**Marama:** In sodium, $3d_{5/2}$ lies below $3d_{3/2}$, the reverse of hydrogen. You say the $2p$ shell does this. Its spin-orbit coupling makes the $2p_{3/2}$ and $2p_{1/2}$ orbitals slightly different in shape, and the $3d$ electron feels the difference through exchange.

**Tomasz:** Yes. Call that difference in shape $\chi$. The map comes from a Hartree-Fock core with one $3d$ electron outside it, and spin-orbit coupling taken to first order.

**Marama:** Then here is what I take from it. Make $\chi$ half as large, leave everything else alone, and half the inversion remains.

**Tomasz:** I say almost none of it remains. The two levels would nearly coincide.

**Marama:** But you just told me the effect is first order. Half the cause, half the effect.

**Tomasz:** Half of *an* effect. Let's see which one.

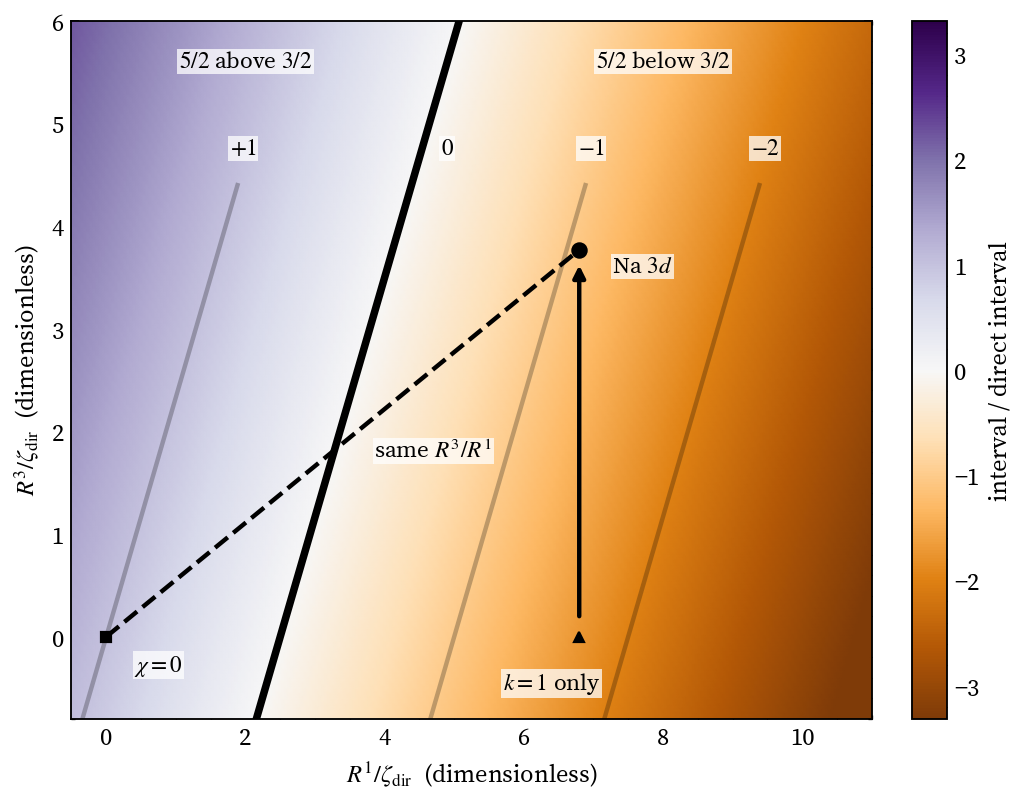

**Tomasz:** The colour is the interval $E(5/2)-E(3/2)$, divided by the direct interval, which is what the $3d$ electron's own spin-orbit coupling would give. The axes are two exchange integrals between $3d$ and the deformed shell, dipole $R^1$ and octupole $R^3$, in units of the direct spin-orbit constant $\zeta_{\rm dir}$. Both are proportional to $\chi$.

**Marama:** So changing $\chi$ moves me along the dashed line, with the square at no deformation and the round dot at real strength.

**Tomasz:** Now stop midway between them. What are you standing beside?

**Marama:** The thick black line. All right, the splitting is nearly gone. Why there?

**Tomasz:** Read the number on the grey line through the square, then the one on the grey line close to the round dot. The numbered lines are straight, parallel and evenly spaced, so equal steps along your path change the interval by equal amounts.

**Marama:** And those two numbers are equal and opposite, so zero falls in the middle. What gets halved is the whole descent from the square, not the depth below zero.

**Tomasz:** That's the law. With $s$ the fraction of the real deformation and $p$ the full descent,

$$\frac{\text{interval}}{\text{direct interval}}=1-s\,p .$$

The 1 belongs to the $3d$ electron itself, and $s$ doesn't touch it. The order flips at $s=1/p$.

**Marama:** What is the triangle for?

**Tomasz:** It's sodium with the octupole exchange left out. Walk level from the square to the triangle and you meet the black line well before halfway, because $p$ is larger. The octupole part has the opposite angular sign, so restoring it, along the arrow, takes back some of the descent.

**Marama:** Can I use the law on a state that isn't drawn?

**Tomasz:** Try $4d$. The core is the same, so $\chi$ is too. In this model its exchange contribution is 2.7 times its direct one, with opposite sign, so $p=2.7$.

**Marama:** At full strength that's $1-2.7=-1.7$, somewhere between the last two numbered lines on the right. It flips at $1/2.7$, or 37% of the deformation. So $4d$ needs less of it than $3d$ does.

**Tomasz:** Then set the deformation to 40% for both.

**Marama:** For $4d$, $1-0.4\times2.7=-0.08$: barely inverted. For $3d$, I go 40% of the way along the dashed line, and I'm still on the purple side. Same core, same deformation, and the two doublets have opposite orders.

**Tomasz:** And $7d$, where $p=3.2$? Give it a third of the deformation.

**Marama:** $1-3.2/3\approx-0.07$, still inverted, while $4d$ has gone back to $1-2.7/3=+0.1$. Of these three, the outermost electron keeps its inversion longest as the core's deformation is turned down.

**Tomasz:** Relative to its own direct interval, yes. In $\mathrm{cm^{-1}}$ both contributions shrink for high $nd$ states, because less of the electron reaches the core. The order depends only on their ratio.